# Cable-length criterion for generator–plasma stability

A change of plasma density detunes a fixed matching network and sends a wave back along the cable. A generator whose output impedance differs from the cable impedance reflects part of that wave, which then joins the forward wave with a phase set by the cable length. The absorbed power thus responds to the density, and the discharge is unstable if the absorbed power rises with density faster than the loss power does. This page derives the resulting criterion: under the premises below, small, slow density perturbations decay if

$$
\sigma+2\,\mathrm{Re}\!\left[\Gamma_g\,e^{-2j\beta l}\,\frac{d\Gamma}{d\ln n}\right]<1 . \tag{1}
$$

Here $n$ is the electron density, $\Gamma_g$ the reflection coefficient of the generator, $\beta$ and $l$ the phase constant and length of the cable, and $\Gamma$ the reflection coefficient at the match input. The term $\sigma=d\ln\eta/d\ln n$ describes the fraction $\eta$ of the power entering the match that reaches the plasma. It vanishes when the match and its leads are lossless. Derivatives are taken at the operating point.

## Conventions

Voltages and currents are rms phasors with time dependence $e^{+j\omega t}$, where $j^2=-1$ and $\omega=2\pi f$. An inductor therefore has positive reactance, and a travelling wave gains a factor $e^{-j\beta l}$ over a length $l$. An asterisk denotes the complex conjugate.

Plane 1 is the generator output and plane 2 is the match input. At both planes the current $I$ is counted positive towards the plasma. With the real cable impedance $Z_0$ as reference, the forward and backward wave amplitudes are

$$
a=\frac{V+Z_0I}{2\sqrt{Z_0}},\qquad b=\frac{V-Z_0I}{2\sqrt{Z_0}} . \tag{2}
$$

Solving for voltage and current gives $V=\sqrt{Z_0}\,(a+b)$ and $I=(a-b)/\sqrt{Z_0}$. The net power flowing towards the plasma is then $\mathrm{Re}(VI^*)=|a|^2-|b|^2$, forward power minus reflected power. An impedance $Z$ has the reflection coefficient $(Z-Z_0)/(Z+Z_0)$.

The operating density is $n_0$, and departures from it are measured by $u=\ln(n/n_0)$. A prime means $d/du=d/d\ln n$ evaluated at $u=0$.

## Premises

1. **Slow perturbations at one frequency.** The circuit carries the single fixed frequency $f$. At each instant its amplitudes are those of the sinusoidal steady state for the density at that instant. This is the meaning of "slow" on this page.
2. **Linear generator.** The generator is a source voltage $V_g$ behind an impedance $Z_g$ with positive real part, so that $|\Gamma_g|<1$. Both stay constant during the perturbation: no power regulation acts on it.
3. **Lossless cable.** The cable is a uniform line with real $Z_0$, phase constant $\beta$ and wavelength $\lambda=2\pi/\beta$.
4. **Fixed match and a load set by the density.** The match elements do not move. The match and the discharge together form a passive one-port whose reflection coefficient $\Gamma(n)$ and efficiency $\eta(n)$ are smooth functions of $n$ alone, with $0<\eta\le1$.
5. **Perfect match at the operating point.** The density $n_0$ is a steady state, and $\Gamma(n_0)=0$.
6. **Loss power proportional to density.** The state of the plasma is fixed by $n$. It stores the energy $W=wn$ and loses the power $P_\mathrm{loss}=\kappa n$, with positive constants $w$ and $\kappa$.

## Step 1: The forward wave at the match

By premise 2 the generator terminals obey $V_1=V_g-Z_gI_1$. Insert the wave amplitudes and multiply by $\sqrt{Z_0}$:

$$
Z_0(a_1+b_1)=\sqrt{Z_0}\,V_g-Z_g(a_1-b_1).
$$

Collecting the terms in $a_1$ and dividing by $Z_g+Z_0$ gives

$$
a_1=a_s+\Gamma_g b_1,\qquad a_s=\frac{\sqrt{Z_0}\,V_g}{Z_g+Z_0},\qquad \Gamma_g=\frac{Z_g-Z_0}{Z_g+Z_0}. \tag{3}
$$

The outgoing wave is a constant source wave $a_s$ plus the reflected part of whatever returns.

By premise 3 each wave is delayed in its own direction of travel and keeps its magnitude, so $a_2=a_1e^{-j\beta l}$ and $b_1=b_2e^{-j\beta l}$. Substitution in (3) gives

$$
a_2=a_se^{-j\beta l}+\Gamma_e b_2,\qquad \Gamma_e=\Gamma_g e^{-2j\beta l}. \tag{4}
$$

This has the same form as (3). Seen from the match, generator and cable act as one linear source with the effective reflection coefficient $\Gamma_e$. The factor 2 in its phase counts the trip to the generator and the trip back.

The match closes the loop through $b_2=\Gamma a_2$. Inserting this in (4) and solving for $a_2$,

$$
a_2=\frac{a_se^{-j\beta l}}{1-\Gamma_e\Gamma}.
$$

The denominator cannot vanish, because $|\Gamma_e|=|\Gamma_g|<1$ and a passive load has $|\Gamma|\le1$.

## Step 2: The power entering the match

The net power at plane 2 is $|a_2|^2-|b_2|^2=|a_2|^2(1-|\Gamma|^2)$. With $P_s=|a_s|^2$, the power that the generator delivers into a load $Z_0$, this is

$$
P_\mathrm{in}=P_s\,\frac{1-|\Gamma|^2}{|1-\Gamma_e\Gamma|^2}. \tag{5}
$$

The plasma absorbs $P_\mathrm{abs}=\eta P_\mathrm{in}$.

At the operating point $\Gamma=0$, so $P_\mathrm{in}=P_s$ whatever the cable length. Exchanging the cable therefore leaves the steady state $n_0$ and the match setting unchanged, and with them $\Gamma'$ and $\sigma$. The length enters the problem through $\Gamma_e$ alone.

To locate the maximum of (5), expand the two squared moduli in the following difference. The cross terms $-2\,\mathrm{Re}(\Gamma_e\Gamma)$ cancel and leave

$$
|1-\Gamma_e\Gamma|^2-|\Gamma-\Gamma_e^*|^2=(1-|\Gamma|^2)(1-|\Gamma_e|^2).
$$

Using this to eliminate $1-|\Gamma|^2$ from (5) gives

$$
P_\mathrm{in}=\frac{P_s}{1-|\Gamma_g|^2}\left[1-\frac{|\Gamma-\Gamma_e^*|^2}{|1-\Gamma_e\Gamma|^2}\right]. \tag{6}
$$

The power is greatest at $\Gamma=\Gamma_e^*$, where it equals the available power $P_s/(1-|\Gamma_g|^2)$. For $\Gamma_g\ne0$ the point of zero reflected power is thus different from the point of greatest delivered power. A small detuning can raise or lower the delivered power, depending on its direction in the complex $\Gamma$ plane.

## Step 3: The response of the power to the density

By premises 4 and 5, $\Gamma=\Gamma'u+O(u^2)$. The two factors in (5) then expand as

$$
1-|\Gamma|^2=1+O(u^2),\qquad |1-\Gamma_e\Gamma|^2=1-2\,\mathrm{Re}(\Gamma_e\Gamma')\,u+O(u^2).
$$

Take the logarithm of (5) and use $\ln(1-x)=-x+O(x^2)$:

$$
\ln\frac{P_\mathrm{in}}{P_s}=2\,\mathrm{Re}(\Gamma_e\Gamma')\,u+O(u^2). \tag{7}
$$

The reflected power $|b_2|^2=P_s|\Gamma'|^2u^2+O(u^3)$ has no term linear in $u$. The whole first-order change in (7) is a change of the forward power, produced by interference between the source wave and the twice-reflected wave.

Since $\ln P_\mathrm{abs}=\ln\eta+\ln P_\mathrm{in}$, the logarithmic slope of the absorbed power at the operating point is

$$
S\equiv\frac{d\ln P_\mathrm{abs}}{d\ln n}=\sigma+2\,\mathrm{Re}\!\left[\Gamma_g e^{-2j\beta l}\,\Gamma'\right]. \tag{8}
$$

## Step 4: The energy balance

Conservation of energy, with premise 6, reads

$$
w\,\frac{dn}{dt}=P_\mathrm{abs}(n)-\kappa n .
$$

Premise 1 is what allows the steady-state power (5) to be used in this time-dependent equation. At the operating point the two terms on the right balance, which defines $P_0=P_\mathrm{abs}(n_0)=\kappa n_0$. Divide the equation by $\kappa n=P_0e^u$, use $dn/dt=n\,du/dt$, and introduce the energy time $\tau=w/\kappa$:

$$
\tau\,\frac{du}{dt}=e^{-u}\,\frac{P_\mathrm{abs}}{P_0}-1 . \tag{9}
$$

By the definition of $S$, $P_\mathrm{abs}/P_0=1+Su+O(u^2)$. The right side of (9) is therefore $(S-1)u+O(u^2)$, and the linearised equation has the solution

$$
u(t)=u(0)\,e^{st},\qquad s=\frac{S-1}{\tau}. \tag{10}
$$

By Lyapunov's linearisation theorem, the operating point is asymptotically stable if $S<1$ and unstable if $S>1$. At $S=1$ the linear term vanishes and does not decide the question. Inserting (8) in $S<1$ gives the criterion (1). The number 1 on its right side is the logarithmic slope of the loss power $\kappa n$.

If all the power entering the match reaches the plasma, or more generally if $\eta$ does not depend on $n$, then $\sigma=0$ and the criterion becomes

$$
2\,\mathrm{Re}\!\left[\Gamma_g\,e^{-2j\beta l}\,\frac{d\Gamma}{d\ln n}\right]<1 .
$$

The time $\tau$ sets the rate of growth or decay and has no influence on the threshold.

## Step 5: The same threshold with a variable electron temperature

Premise 6 can be replaced by a pair of balances in which the electron temperature $T$ is a second variable. Keep premises 1 to 5, so that $P_\mathrm{abs}$ still depends on $n$ alone, and take

$$
\frac{dn}{dt}=n\,g(T),\qquad \frac{d}{dt}\left(\tfrac32 nk_BT\right)=P_\mathrm{abs}(n)-n\,\kappa(T).
$$

Here $k_B$ is the Boltzmann constant, powers are counted per unit plasma volume, and $g$ is the ionisation frequency minus the electron loss frequency. The steady temperature $T_0$ satisfies $g(T_0)=0$. We require $A=T\,dg/dT>0$ and $\Lambda=d\ln\kappa/d\ln T\ge0$ at $T_0$.

With $\xi=\ln(T/T_0)$ and $\tau_e=3k_BT_0/[2\kappa(T_0)]$, the stored energy is proportional to $e^{u+\xi}$ and the loss power is $P_0(1+u+\Lambda\xi)$ to first order. The linearised balances are

$$
\frac{du}{dt}=A\xi,\qquad \tau_e\left(\frac{du}{dt}+\frac{d\xi}{dt}\right)=(S-1)\,u-\Lambda\xi .
$$

For solutions proportional to $e^{st}$ the first equation gives $\xi=su/A$. Inserting this in the second and multiplying by $A$ gives

$$
\tau_es^2+(A\tau_e+\Lambda)\,s+A(1-S)=0 . \tag{11}
$$

The sum of the two roots is negative, and their product is $A(1-S)/\tau_e$. For $S<1$ the product is positive, so both roots have negative real parts. For $S>1$ the product is negative, so one root is real and positive. The threshold is again $S=1$. Dividing (11) by $A$ and letting $A\to\infty$ at fixed $s$ leaves $\tau_es+1-S=0$, which is (10) with $\tau=\tau_e$. Premise 6 is thus the limit in which the particle balance holds the temperature fixed.

## Step 6: Stable and unstable cable lengths

Write $\Gamma_g=|\Gamma_g|e^{j\varphi_g}$ and $\Gamma'=|\Gamma'|e^{j\psi}$. Equation (8) becomes

$$
S(l)=\sigma+K\cos(2\beta l-\varphi_0),\qquad K=2|\Gamma_g||\Gamma'|,\qquad \varphi_0=\varphi_g+\psi . \tag{12}
$$

The slope oscillates between $\sigma-K$ and $\sigma+K$, and its period in $l$ is $\lambda/2$. Apart from borderline equalities there are three cases.

- If $K<1-\sigma$, the largest value of $S$ is below 1 and every length is stable. For $\sigma=0$ this condition reads $|\Gamma_g||\Gamma'|<1/2$.
- If $K<\sigma-1$, the smallest value of $S$ is above 1 and every length is unstable.
- If $K>|1-\sigma|$, stable and unstable lengths alternate.

In the third case $S>1$ requires $\cos(2\beta l-\varphi_0)>(1-\sigma)/K$. The unstable lengths are therefore those $l\ge0$ for which

$$
\left|l-l_w-m\frac{\lambda}{2}\right|<\frac{\Delta}{2\beta},\qquad l_w=\frac{\varphi_0}{2\beta},\qquad \Delta=\arccos\frac{1-\sigma}{K}, \tag{13}
$$

for some integer $m$. Growth is fastest at the window centres $l_w+m\lambda/2$. Decay in (10) is fastest a quarter wavelength away from them, where the cosine is $-1$. Each window has the width $\Delta/\beta$, and the period is $\pi/\beta$, so the windows occupy the fraction $\Delta/\pi$ of all lengths. For $\sigma<1$ we have $\Delta<\pi/2$, and this fraction is less than one half.

Adding a quarter wavelength of cable advances $2\beta l$ by $\pi$ and reverses the cosine, so that

$$
S(l)+S(l+\lambda/4)=2\sigma .
$$

If $\sigma<1$ and $S(l)>1$, it follows that $S(l+\lambda/4)<2\sigma-1<1$. Under these conditions an added quarter wavelength turns an unstable operating point into a stable one.

## Step 7: From the load impedance to the match sensitivity

To evaluate (12) we need $\Gamma'$ in terms of the load. For this step, take the match to be lossless and reciprocal, and count all circuit losses as part of the load impedance $Z_L(n)$. Let $V_L=Z_LI_L$ be the load voltage, and describe the match by its chain matrix:

$$
V_2=m_{11}V_L+m_{12}I_L,\qquad I_2=m_{21}V_L+m_{22}I_L .
$$

Reciprocity means $m_{11}m_{22}-m_{12}m_{21}=1$. The input impedance and, by the quotient rule, its derivative are

$$
Z_\mathrm{in}=\frac{m_{11}Z_L+m_{12}}{m_{21}Z_L+m_{22}},\qquad \frac{dZ_\mathrm{in}}{dZ_L}=\frac{1}{(m_{21}Z_L+m_{22})^2}=\left(\frac{I_L}{I_2}\right)^2 .
$$

At the operating point $Z_\mathrm{in}=Z_0$, so $d\Gamma/dZ_\mathrm{in}=2Z_0/(Z_\mathrm{in}+Z_0)^2=1/(2Z_0)$. A lossless match passes on all the power it receives, which gives $Z_0|I_2|^2=R_L|I_L|^2$ with $R_L=\mathrm{Re}\,Z_L(n_0)$. Hence $I_L/I_2=\sqrt{Z_0/R_L}\,e^{-j\chi}$, where $\chi$ is the phase by which the load current lags the input current. The chain rule now yields

$$
\Gamma'=\frac{Z_L'}{2R_L}\,e^{-2j\chi}, \tag{14}
$$

and the constants in (12) are

$$
K=|\Gamma_g|\,\frac{|Z_L'|}{R_L},\qquad \varphi_0=\varphi_g+\arg Z_L'-2\chi . \tag{15}
$$

Every lossless reciprocal network that matches a given load therefore gives the same $K$. The network enters $S$ through the sum $\beta l+\chi$, so it shifts the unstable windows without changing their width.

### A series load

Let $Z_L=R_s+R_p(n)+jX(n)$, where $R_s$ is a constant loss resistance and $R_p$ is the plasma resistance. The same current flows through both, so $\eta=R_p/(R_s+R_p)$. For $R_p=R_{p0}\,n_0/n$ we have $R_p'=-R_{p0}$ and $R_L=R_s+R_{p0}$, and therefore

$$
\sigma=\frac{R_p'}{R_{p0}}-\frac{R_p'}{R_L}=-\frac{R_s}{R_L}. \tag{16}
$$

Multiplying the condition $K<1-\sigma$ by $R_L$ shows that every length is stable if

$$
|\Gamma_g|\sqrt{R_{p0}^2+X'^2}<R_{p0}+2R_s . \tag{17}
$$

For $X'=0$ this holds for every $|\Gamma_g|<1$. In this load, an unstable window requires a reactance that changes with density.

### An L network

Let the match consist of a capacitor $C_m$ across plane 2 and an inductor $L_m$ in series with the load. At the operating point the series branch has the impedance $Z_b=Z_L+j\omega L_m=R_L+jX_b$. The match condition is $j\omega C_m+1/Z_b=1/Z_0$. Its real part gives $R_L^2+X_b^2=R_LZ_0$, and its imaginary part gives $\omega C_m=X_b/(R_L^2+X_b^2)$. A positive capacitance requires $X_b>0$. Also $I_L=V_2/Z_b=Z_0I_2/Z_b$, so $\chi=\arg Z_b$. For $R_L<Z_0$ and $X(n_0)<\sqrt{R_L(Z_0-R_L)}$ the solution is

$$
X_b=\sqrt{R_L(Z_0-R_L)},\qquad \omega C_m=\frac{X_b}{R_LZ_0},\qquad \cos\chi=\sqrt{\frac{R_L}{Z_0}}, \tag{18}
$$

with $0<\chi<\pi/2$ and $\omega L_m=X_b-X(n_0)$.

## Numerical illustration: a model NF₃ cleaning discharge

An NF₃ cleaning plasma is driven at 13.56 MHz by a generator with $|\Gamma_g|$ = 0.8. We represent it by a model capacitive discharge that obeys premises 1 to 6. The gas composition is held fixed, and no ion density acts as an independent variable. All further parameters are assumed, so the results belong to the model.

The model load is a bulk resistance proportional to $1/n$ in series with a loss resistance and a sheath capacitor. The gap of the capacitor is assumed to vary as $n^{-1/2}$ and to be independent of the RF amplitude. With $C_\mathrm{sh}$ the sheath capacitance at $n_0$,

$$
Z_L(n)=R_s+R_{p0}\,e^{-u}-jX_0\,e^{-u/2},\qquad X_0=\frac{1}{\omega C_\mathrm{sh}} . \tag{19}
$$

| Assumed parameter | Value |
|---|---|
| Plasma resistance $R_{p0}$ | 8 Ω |
| Loss resistance $R_s$ | 2 Ω |
| Sheath capacitance $C_\mathrm{sh}$ | 200 pF |
| Cable impedance $Z_0$ | 50 Ω |
| Phase velocity in the cable, as a fraction of the speed of light | 0.7 |
| Generator reflection phase $\varphi_g$ | 2 rad |

**Match.** The load has $R_L$ = 10 Ω and $X_0$ = 58.7 Ω, and its efficiency at the operating point is 0.800. Equation (18) gives $C_m$ = 469 pF, $L_m$ = 924 nH and $\chi$ = 1.11 rad.

**Sensitivity.** Differentiating (19) gives $Z_L'=-R_{p0}+jX_0/2$, with modulus 30.4 Ω and argument 1.84 rad. By (14), $|\Gamma'|$ = 1.52 and $\psi$ = −0.377 rad. Equations (15) and (16) then give $K$ = 2.43, $\varphi_0$ = 1.62 rad and $\sigma$ = −0.200. Since $K>|1-\sigma|$, stable and unstable lengths alternate. By (17), stability at every length would require $|\Gamma_g|$ below 0.395.

**Windows.** The wavelength in the cable is 15.5 m, and $\beta$ = 0.406 rad/m. Equation (13) gives $l_w$ = 2.00 m and $\Delta$ = 1.06 rad. The first unstable window runs from 0.699 m to 3.30 m, and the pattern repeats every 7.74 m. The windows cover 33.6 % of all lengths. The shortest cable with the fastest decay is 5.87 m long. Equations (10) and (12) give the following values for five cables.

| Length $l$ (m) | Slope $S$ | Rate $s\tau=S-1$ | Perturbation |
|---|---|---|---|
| 0.5 | 0.64 | -0.36 | decays |
| 2 | 2.23 | 1.23 | grows |
| 4 | -0.33 | -1.33 | decays |
| 6 | -2.62 | -3.62 | decays |
| 10 | 2.18 | 1.18 | grows |

All five cables give the same steady density $n_0$ and zero reflected power at that density.

The slope $S$ rises above the threshold $S=1$ once in every half wavelength of cable, first between 0.699 m and 3.30 m. The plot shows (12) against $l$ for the model load with its match fixed, $|\Gamma_g|$ = 0.8 and $\varphi_g$ = 2 rad, and marks the five cables of the table. In the second curve $|\Gamma_g|$ is lowered to 0.395, the limit set by (17), so that $S$ oscillates about the same mean $\sigma$ = −0.200 but only touches the threshold.

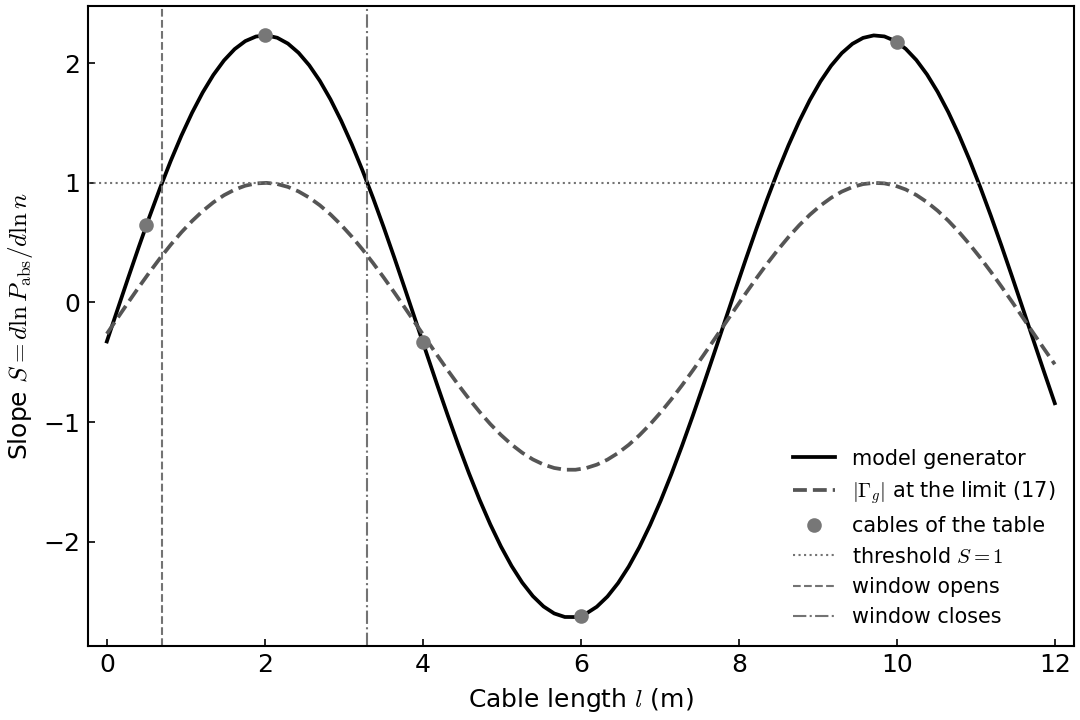

**Where the density goes with the 2 m cable.** By (4), the source at plane 2 has the impedance $Z_e=Z_0(1+\Gamma_e)/(1-\Gamma_e)$. By Thévenin's theorem, the load sees a constant voltage $V_T$ behind an impedance $Z_T$, so that

$$
Z_T=j\omega L_m+\frac{1}{j\omega C_m+1/Z_e},\qquad P_\mathrm{abs}=\frac{|V_T|^2R_p}{|Z_T+Z_L|^2}. \tag{20}
$$

For this cable $Z_T$ has the resistance 1.75 Ω and the reactance 51.2 Ω. The logarithmic derivative of (20) is $S=-1-2\,\mathrm{Re}[Z_L'/(Z_T+Z_L)]$, which evaluates to 2.23 and agrees with the table.

Now put $y=\sqrt{n/n_0}=e^{u/2}$ and insert (19) and (20) in the nonlinear balance (9):

$$
\tau\,\frac{du}{dt}=\frac{H(1)}{H(y)}-1,\qquad H(y)=\left|(Z_T+R_s)\,y^2-jX_0\,y+R_{p0}\right|^2 . \tag{21}
$$

The steady states are the positive roots of the quartic equation $H(y)=H(1)$. Here $\sqrt{H(1)}$ = 13.9 Ω exceeds $\sqrt{H(0)}=R_{p0}$, and $H$ grows without bound as $y\to-\infty$, so one root is negative. The other three are $y=1$ and the two roots found numerically at $n/n_0$ = 0.0591 and $n/n_0$ = 1.45.

The four roots are distinct, so $du/dt$ changes sign at each steady state. It is positive below the lowest one, negative from there up to $n_0$, positive from $n_0$ up to the highest one, and negative beyond. A small downward perturbation therefore carries the model discharge to 0.0591 times its operating density, where the match reflects 90.0 % of the forward power. A small upward perturbation carries it to 1.45 times its operating density, where the match reflects 26.1 %.

Lengthening this cable by a quarter wavelength, 3.87 m, changes the slope to $S$ = -2.63. With the same generator and the same match setting, small perturbations about $n_0$ then decay with the time constant 0.275 $\tau$.